# Inelastic cotunnelling current in the blockade valley

An island joined to two leads by tunnel junctions is blockaded when adding an electron and removing one both cost much more energy than the bias or the temperature supplies. Charge can still cross in second order of the tunnelling. One electron enters through the first junction and another leaves through the second, so that the island keeps its charge and is left with an electron–hole pair. This process is inelastic cotunnelling. We derive its current first by counting final states in energy, and then by eliminating the island charge and evaluating a correlation function in time.

## Model and result

The electron charge is $-e$ with $e>0$, and $\beta=1/k_BT$. Leads 1 and 2 have chemical potentials $\mu_1=W/2$ and $\mu_2=-W/2$, where $W=eV$. These are measured from the Fermi level of the island, whose electrostatic energy is counted separately. The current $I$ is $e$ times the net number of electrons that pass from lead 1 to lead 2 per unit time.

With $n$ excess electrons the island has the electrostatic energy $U(n)=E_C(n-n_g)^2$. Here $E_C=e^2/2C_\Sigma$, $C_\Sigma$ is the total capacitance, and the offset charge $n_g$ is taken to be independent of $V$. In the valley $|n_g|<1/2$ the lowest charge state is $n=0$, and the two virtual energies are

$$E_1=U(1)-U(0)=E_C(1-2n_g),\qquad E_2=U(-1)-U(0)=E_C(1+2n_g).$$

The Hamiltonian is $H=H_0+U(n)+H_T$, with

$$H_0=\sum_{j,k}(\xi_k+\mu_j)\,c_{jk}^\dagger c_{jk}+\sum_{j,p}\xi_p\,d_{jp}^\dagger d_{jp},$$

$$H_T=SA+S^\dagger A^\dagger,\qquad A=A_1+A_2,\qquad A_j=\sum_{k,p}\gamma^{(j)}_{kp}\,d_{jp}^\dagger c_{jk}. \tag{1}$$

The operator $c_{jk}$ removes an electron from lead $j$, and $d_{jp}$ removes one from an island state coupled to that lead. The labels include spin, and each $\xi$ is measured from the Fermi level of its own conductor. The operator $S=\sum_n|n+1\rangle\langle n|$ raises the island charge. Each junction has the dimensionless strength

$$g_j=\sum_{k,p}|\gamma^{(j)}_{kp}|^2\,\delta(\xi-\xi_k)\,\delta(\xi'-\xi_p). \tag{2}$$

Both derivations use five premises.

1. **Metallic regime.** The spectra are continuous, $g_j$ is independent of $\xi$ and $\xi'$, and $n$ is a separate variable, so that $S$ commutes with the fermion operators.
2. **Separate island states.** The two junctions couple to different sets of island states. Since $A_1$ and $A_2$ are bilinear in different fermions, $A_1$ commutes with $A_2$ and $A_2^\dagger$. Elastic cotunnelling, in which one island state is both filled and emptied, is thereby excluded from the model.
3. **Local equilibrium.** Leads and island have the Fermi distribution $f(\xi)=1/(e^{\beta\xi}+1)$ at one temperature. The pair left by an event relaxes before the next event, and the electrode potentials do not fluctuate.
4. **Weak tunnelling.** Both $g_j\ll1$, and the current is calculated to order $g_1g_2$.
5. **Deep blockade.** Both $|eV|$ and $k_BT$ are far below $E_1$ and $E_2$, and the island is in the state $n=0$ between events.

Let $R_j$ be the resistance that junction $j$ would have if $U$ were zero. The result to be derived is

$$I=\frac{\hbar}{12\pi e^2R_1R_2}\left(\frac1{E_1}+\frac1{E_2}\right)^2\left[(eV)^2+(2\pi k_BT)^2\right]V. \tag{3}$$

## First derivation: the golden rule in energy

### One junction

A transfer across a junction empties a state at $\xi$ and fills one at $\xi+x$. We call $x$ the pair energy. With the Bose function $b(x)=1/(e^{\beta x}-1)$, the occupation factor of the transfer is

$$f(\xi)[1-f(\xi+x)]=[1+b(x)]\,[f(\xi)-f(\xi+x)].$$

The last bracket integrates over $\xi$ to $x$. The weight of transfers with pair energy $x$ is therefore

$$P(x)=\int d\xi\,f(\xi)[1-f(\xi+x)]=x[1+b(x)],\qquad P(-x)=x\,b(x). \tag{4}$$

If a transfer releases the energy $w$, energy conservation sets $x=w$, and Fermi's golden rule gives the rate $(2\pi/\hbar)g_jP(w)$. For $U=0$ and a voltage $w/e$ across the junction, the reverse rate contains $P(-w)$. Because $P(w)-P(-w)=w$, the net current is $2\pi eg_jw/\hbar$, and

$$g_j=\frac{\hbar}{2\pi e^2R_j}. \tag{5}$$

### The second-order amplitude

Consider a final state in which an electron has moved from state $k$ of lead 1 to island state $p$, and another from island state $q$ to state $l$ of lead 2. The pair energies are $x=\xi_p-\xi_k$ and $y=\xi_l-\xi_q$. The island charge is unchanged, so the total energy has changed by $x+y-W$. Energy conservation leaves one free variable $u$:

$$x=\frac W2+u,\qquad y=\frac W2-u.$$

The amplitude from the initial state $i$ to the final state $f$ is

$$M=\sum_v\frac{\langle f|H_T|v\rangle\langle v|H_T|i\rangle}{\mathcal E_i-\mathcal E_v},$$

where $\mathcal E$ denotes an eigenvalue of $H_0+U$. Two intermediate states $v$ contribute. If junction 1 acts first, the island has $n=1$ and the energy lies above the initial one by $E_1+x-\mu_1=E_1+u$. If junction 2 acts first, the island has $n=-1$ and the excess is $E_2+y+\mu_2=E_2-u$.

The bilinears $d_{1p}^\dagger c_{1k}$ and $c_{2l}^\dagger d_{2q}$ commute, so both orders produce the same final state with the same sign. The two terms add:

$$M=-\gamma^{(1)}_{kp}\gamma^{(2)*}_{lq}\,m(u),\qquad m(u)=\frac1{E_1+u}+\frac1{E_2-u}. \tag{6}$$

### Forward and backward rates

We sum $(2\pi/\hbar)|M|^2\delta(x+y-W)$ over the four states, weighted with their occupation factors. The four states are distinct, so the weight factorises. By (2) and (4), junction 1 supplies $g_1P(x)\,dx$ and junction 2 supplies $g_2P(y)\,dy$. The forward rate is

$$\Gamma_+=\frac{2\pi}{\hbar}g_1g_2\int du\,P(x)P(y)\,m(u)^2.$$

In the backward process both transfers are reversed, and the pair energies are $-x$ and $-y$. Entry through junction 2 costs $E_1-y-\mu_2=E_1+u$, and exit through junction 1 costs $E_2-x+\mu_1=E_2-u$. The backward rate $\Gamma_-$ thus contains the same $m(u)$, with the weight $P(-x)P(-y)$. The current $e(\Gamma_+-\Gamma_-)$ is

$$I=\frac{2\pi e}{\hbar}g_1g_2\int du\,D(u)\,m(u)^2, \tag{7}$$

where, by (4) and the identity $b(-y)=-1-b(y)$,

$$D(u)=xy\,[1+b(x)+b(y)]=\left(u^2-\frac{W^2}{4}\right)\left[b\!\left(u-\frac W2\right)-b\!\left(u+\frac W2\right)\right]. \tag{8}$$

The first form shows that $D$ is even in $u$. The second shows that beyond $|u|=|W|/2$ it falls off as a quadratic times $e^{-\beta|u|}$.

At the poles $u=-E_1$ and $u=E_2$ the intermediate state conserves energy. They describe real charging of the island, which is sequential tunnelling and is counted separately below. We therefore restrict (7) to a window $|u|<u_0$ that excludes both poles and has $u_0\gg|W|,k_BT$. Premise 5 allows such a window. Inside it we expand $m(u)^2$ in powers of $u$. Each term can then be integrated over the whole axis, with an error that vanishes exponentially in $\beta(u_0-|W|/2)$. The leading term is $m(0)^2J$, with $J=\int D\,du$.

### The phase-space integral

Split the Bose function into a step and an odd thermal part,

$$b(x)=-\Theta(-x)+\sigma(x),\qquad \sigma(x)=\operatorname{sgn}(x)\,b(|x|),$$

where $\Theta$ is the unit step. Take $W>0$; the other sign follows because $D$ is odd in $W$. The steps contribute

$$\int_{-W/2}^{W/2}\left(\frac{W^2}{4}-u^2\right)du=\frac{W^3}{6}.$$

The two thermal terms converge separately, since the prefactor in (8) vanishes at the pole of each. Shifting the variable in each so that its argument becomes $x$ gives

$$\int_{-\infty}^{\infty}[x(x+W)-x(x-W)]\,\sigma(x)\,dx=4W\int_0^\infty x\,b(x)\,dx=\frac{2\pi^2}{3}W(k_BT)^2,$$

where we used $\int_0^\infty x\,b\,dx=\pi^2(k_BT)^2/6$. The sum of the two parts is

$$J=\frac W6\left[W^2+(2\pi k_BT)^2\right]. \tag{9}$$

Inserting (5) and (9) into (7), we obtain

$$I=\frac{2\pi e}{\hbar}\,\frac{\hbar^2}{4\pi^2e^4R_1R_2}\left(\frac1{E_1}+\frac1{E_2}\right)^2\frac{eV}{6}\left[(eV)^2+(2\pi k_BT)^2\right],$$

which is (3).

## Second derivation: an effective Hamiltonian and its response in time

### Eliminating the island charge

We start again from (1) and remove the changes of $n$ by a unitary transformation $H'=e^XHe^{-X}$. Choose the anti-Hermitian generator

$$X=\sum_n\frac{|n+1\rangle\langle n|\,A-|n\rangle\langle n+1|\,A^\dagger}{U(n+1)-U(n)}.$$

No denominator vanishes inside the valley. Direct evaluation gives $[X,U]=-H_T$, which cancels the tunnelling term. To second order in the tunnel amplitudes,

$$H'=H_0+U+\tfrac12[X,H_T]+[X,H_0]+\tfrac12\big[X,[X,H_0]\big].$$

The commutator $[X,H_0]$ consists of the terms of $H_T$, each multiplied, up to sign, by the ratio of its change in electronic energy to its change in charging energy. We take the electronic motion to be slow compared with the times $\hbar/E_1$ and $\hbar/E_2$, and work to zeroth order in this ratio. The last two terms then drop out.

The elements of $X$ that involve $n=0$ are $\langle1|X|0\rangle=A/E_1$ and $\langle-1|X|0\rangle=A^\dagger/E_2$, together with their negative adjoints. Projection on $n=0$ gives

$$\tfrac12\langle0|[X,H_T]|0\rangle=-\frac{A^\dagger A}{E_1}-\frac{AA^\dagger}{E_2}.$$

Now insert $A=A_1+A_2$. The terms that contain one junction twice conserve the electron number of each lead. They do not enter the current operator, and their correlation with it vanishes, so they give no current at order $g_1g_2$. In the mixed terms the factors commute by premise 2. These terms combine into

$$H_{\rm int}=\lambda(B+B^\dagger),\qquad B=A_2^\dagger A_1,\qquad \lambda=-\left(\frac1{E_1}+\frac1{E_2}\right). \tag{10}$$

The blockaded island has become a single effective junction, in which $B$ carries one electron from lead 1 to lead 2.

### The current as a commutator

Take any coupling $\lambda(B+B^\dagger)$ in which $B$ moves an electron from a source to a receiver whose chemical potential is lower by $W$. The electron number $N$ of the receiver obeys $[N,B]=B$, so the current operator is

$$\hat I=e\dot N=-\frac{ie\lambda}{\hbar}(B-B^\dagger).$$

For (10) the receiver is lead 2. The transformation changes its number operator by terms whose mean is constant in a steady state, so the mean current can be computed with the transformed Hamiltonian.

Switch the coupling on slowly, starting from the equilibrium state of premise 3. Kubo's formula, to first order in $H_{\rm int}$, gives

$$I=-\frac i\hbar\int_{-\infty}^0dt\,\langle[\hat I(0),H_{\rm int}(t)]\rangle=\frac{e\lambda^2}{\hbar^2}\int_{-\infty}^{\infty}dt\,\langle[B^\dagger(t),B(0)]\rangle. \tag{11}$$

The second form follows because $\langle BB\rangle$ and $\langle B^\dagger B^\dagger\rangle$ vanish and the averages depend on time differences. The chemical potentials in $H_0$ give $B^\dagger(t)$ the phase $e^{iWt/\hbar}$. The bias is contained in this phase to all orders.

By Wick's theorem the remaining average is a product of one-particle functions, one for each fermion operator in $B$. Since $f(-\xi)=1-f(\xi)$, electrons and holes have the same function,

$$\phi(t)=\int d\xi\,[1-f(\xi)]\,e^{-i\xi t/\hbar}=\frac{\pi k_BT}{i\sinh(\pi k_BTt/\hbar)}. \tag{12}$$

To obtain it, substitute $v=e^{-\beta\xi}$ and use Euler's integral $\int_0^\infty v^{a-1}dv/(1+v)=\pi/\sin\pi a$ with $a=it/\hbar\beta$. The integral converges, and $\phi$ is analytic, in the strip $-\hbar\beta<\operatorname{Im}t<0$. Real arguments are approached from below.

For a single junction with $U=0$, we have $B=A_j$ and $\lambda=1$, and the average is $g_j\phi^2$. For the effective junction (10) it is $g_1g_2\phi^4$. In both cases the opposite order of the operators replaces $t$ by $-t$. The two currents are

$$I_j=\frac{e\,g_j}{\hbar^2}K_2,\qquad I=\frac{e\lambda^2g_1g_2}{\hbar^2}K_4, \tag{13}$$

where

$$K_r=\int_{-\infty}^\infty dt\,e^{iWt/\hbar}\left[\phi(t)^r-\phi(-t)^r\right].$$

### The time integrals

In the first term of $K_r$, move the contour to the middle of the strip by writing $t=\hbar\beta(z/\pi-i/2)$ with real $z$. There $\phi=\pi k_BT\operatorname{sech}z$, and the phase factor becomes $e^{\beta W/2}e^{i\kappa z}$ with $\kappa=W/\pi k_BT$. The second term is the first with $W$ reversed. Hence

$$K_r=2\hbar(\pi k_BT)^{r-1}\sinh\!\left(\frac{\pi\kappa}{2}\right)F_r,\qquad F_r=\int_{-\infty}^\infty e^{i\kappa z}\operatorname{sech}^rz\,dz. \tag{14}$$

This integrand varies on the times $\hbar/k_BT$ and $\hbar/|W|$. Under premise 5 both are long compared with $\hbar/E_1$ and $\hbar/E_2$, as the elimination of the charge required.

For $F_2$, integrate around the strip $0\le\operatorname{Im}z\le\pi$. The upper edge contributes $-e^{-\pi\kappa}F_2$. The double pole at $z=i\pi/2$ has the residue $-i\kappa e^{-\pi\kappa/2}$. The residue theorem gives

$$F_2=\frac{\pi\kappa}{\sinh(\pi\kappa/2)},\qquad K_2=2\pi\hbar W.$$

By (13) the single junction is ohmic, with $1/R_j=2\pi e^2g_j/\hbar$. This establishes (5) within the second route.

For $F_4$, use the identity

$$\frac{d^2}{dz^2}\operatorname{sech}^2z=4\operatorname{sech}^2z-6\operatorname{sech}^4z.$$

Its Fourier transform is $-\kappa^2F_2=4F_2-6F_4$, so that $F_4=(\kappa^2+4)F_2/6$. Equation (14) then gives

$$K_4=(\pi k_BT)^2\,\frac{\kappa^2+4}{6}\,K_2=\frac{\pi\hbar W}{3}\left[W^2+(2\pi k_BT)^2\right]. \tag{15}$$

Substitution into (13) yields

$$I=\frac{e}{\hbar^2}\left(\frac1{E_1}+\frac1{E_2}\right)^2\frac{\hbar^2}{4\pi^2e^4R_1R_2}\,\frac{\pi\hbar\,eV}{3}\left[(eV)^2+(2\pi k_BT)^2\right],$$

which is again (3).

## What each route assumes

Both routes rest on premises 1 to 5, so their agreement checks the calculation and leaves those premises as conditions of the result. They differ in what they add and in the step at which they use premise 5.

| | Golden rule | Effective Hamiltonian |
|---|---|---|
| Transport | Independent events with constant rates | Steady response to a slowly applied coupling |
| Equilibrium enters as | A product of four occupation factors | Wick factorisation into four functions $\phi$ |
| The two amplitudes add because | Two orders reach the same final state | $A_1$ commutes with $A_2^\dagger$ |
| Low energy is assumed | At the end, in expanding $m(u)$ | At the start, in dropping $[X,H_0]$ |
| Real charging is removed by | Excluding the poles of $m(u)$ | Projecting on $n=0$ |

### The low-energy assumption

The second route assumes an instantaneous coupling. The ratios it drops are $u/E_1$ and $u/E_2$ in the notation of the first route. The first route keeps them up to (7), and so it supplies the leading correction.

At the valley centre $E_1=E_2=E_C$, and

$$m(u)^2=\frac{4}{E_C^2}\left(1+\frac{2u^2}{E_C^2}+\dots\right).$$

The second moment of $D$ follows from the same splitting of $b$ that gave (9). The steps contribute $W^5/120$. The thermal part is $\int(4Wx^3+W^3x/2)\,\sigma(x)\,dx$, which is evaluated with $\int_0^\infty x^3b\,dx=\pi^4(k_BT)^4/15$. With $\theta=2\pi k_BT$,

$$\int u^2D\,du=\frac{W^5}{120}+\frac{W^3\theta^2}{24}+\frac{W\theta^4}{30}=J\,\frac{W^2+4\theta^2}{20}.$$

At the valley centre, (3) is therefore multiplied by $1+\delta$, where to leading order

$$\delta=\frac{(eV)^2+(4\pi k_BT)^2}{10E_C^2}. \tag{16}$$

### The omission of sequential tunnelling

Both routes leave out the current carried by real changes of $n$. Its linear conductance follows from the first-order rates. In equilibrium, and to leading order in $e^{-\beta E_1}$ and $e^{-\beta E_2}$, the step $0\leftrightarrow1$ through junction $j$ occurs $P(-E_1)/e^2R_j$ times per unit time in each direction. By detailed balance, a small drop $\Delta\mu$ across the junction unbalances the two directions by the fraction $\beta\,\Delta\mu$. The junction thus acts as a conductance $\beta P(-E_1)/R_j$. The two junctions are in series, and the step $0\leftrightarrow-1$ forms a parallel path, so

$$G_{\rm seq}=\frac{\beta\,[P(-E_1)+P(-E_2)]}{R_1+R_2}. \tag{17}$$

The zero-bias conductance from (3) is

$$G_0=\frac{\pi\hbar\,(k_BT)^2}{3e^2R_1R_2}\left(\frac1{E_1}+\frac1{E_2}\right)^2. \tag{18}$$

For (3) to give the total linear conductance of the model, we need $G_{\rm seq}\ll G_0$. This is met at low enough temperature, because $G_{\rm seq}$ falls exponentially and $G_0$ falls as $T^2$.

## A phosphorus island in silicon

Model a large phosphorus-doped island as a thin metallic disc of assumed radius $a$ = 50 nm, held at the valley centre at $T$ = 1 K. For the surrounding silicon we take the compiled static dielectric constant $\varepsilon$ = 11.7 (Ioffe Institute, 300 K) and assume that it holds at this temperature. We assume that the total capacitance equals that of an isolated disc, $C_\Sigma=8\varepsilon\varepsilon_0a$, and that the junctions have the resistances $R_1$ = 2 × 10⁵ Ω and $R_2$ = 2 × 10⁵ Ω. The results below belong to this model.

The capacitance is 4.14 × 10⁻¹⁷ F, and $E_C$ = 1.93 meV, which is 22.4 times $k_BT$. The junction strengths are $g_1=g_2$ = 0.00327. With an assumed density of states per area $\nu$ = 10¹⁵ eV⁻¹ cm⁻², the mean level spacing $1/(\pi a^2\nu)$ is 0.15 times $k_BT$, and we treat the spectrum as continuous.

Equation (18) gives $G_0$ = 0.855 nS, and (17) gives $G_{\rm seq}/G_0$ = 2.4 × 10⁻⁵. The table lists the current (3) and the correction (16). Its last column is the relative amount by which the integral (7), evaluated numerically with the full $m(u)$ and $u_0=3E_C/4$, exceeds (3).

| $V$ (mV) | $I$ from (3) (pA) | $\delta$ (%) | Excess of (7) over (3) (%) |
|---|---|---|---|
| 0.1 | 0.0884 | 3.2 | 3.5 |
| 0.3 | 0.335 | 3.4 | 3.7 |
| 0.6 | 1.14 | 4.1 | 4.6 |

At all three biases the excess is below 5 percent.

In terms of $G_0$, equation (3) reads

$$I=G_0V\left[1+\left(\frac{V}{V_*}\right)^2\right],\qquad V_*=\frac{2\pi k_BT}{e}.$$

The linear and cubic terms are equal at $V_*$, which is 0.541 mV here. The resistances and the virtual energies enter through $G_0$ and cancel from the normalised differential conductance $G_0^{-1}\,dI/dV=1+3(V/V_*)^2$. Within the premises of (3), the curvature of this parabola therefore determines the electron temperature.

The split of (3) into a linear and a cubic term is shown on logarithmic axes for the disc at the valley centre, with $T$ = 1 K and $R_1=R_2$ = 2 × 10⁵ Ω. The two terms are straight lines that cross at $V_*$ = 0.541 mV, around which the current bends from ohmic towards cubic growth. The integral (7), evaluated with the full $m(u)$ and $u_0=3E_C/4$, lies only slightly above (3) throughout this crossover.

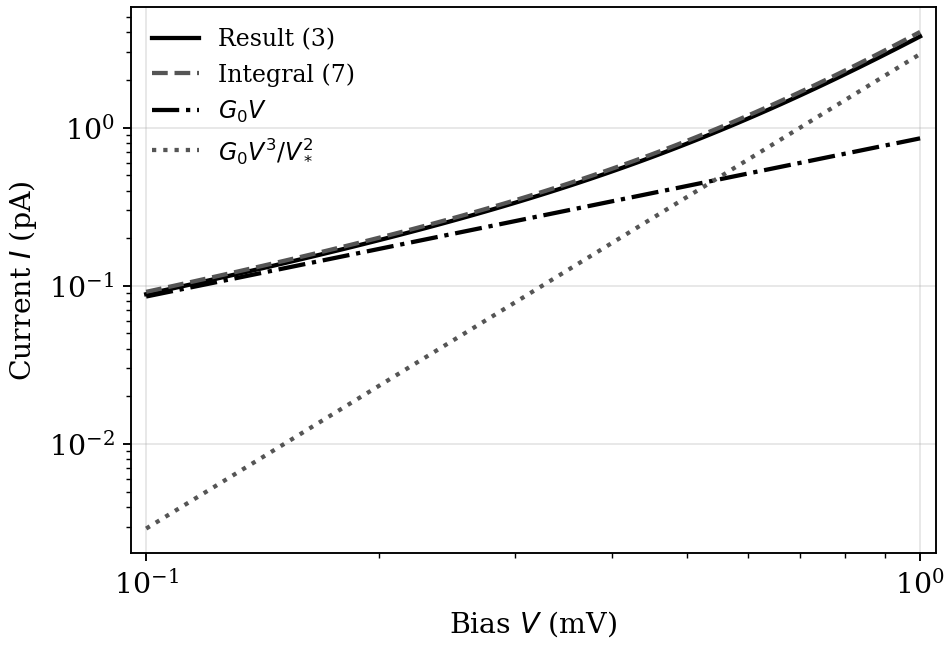

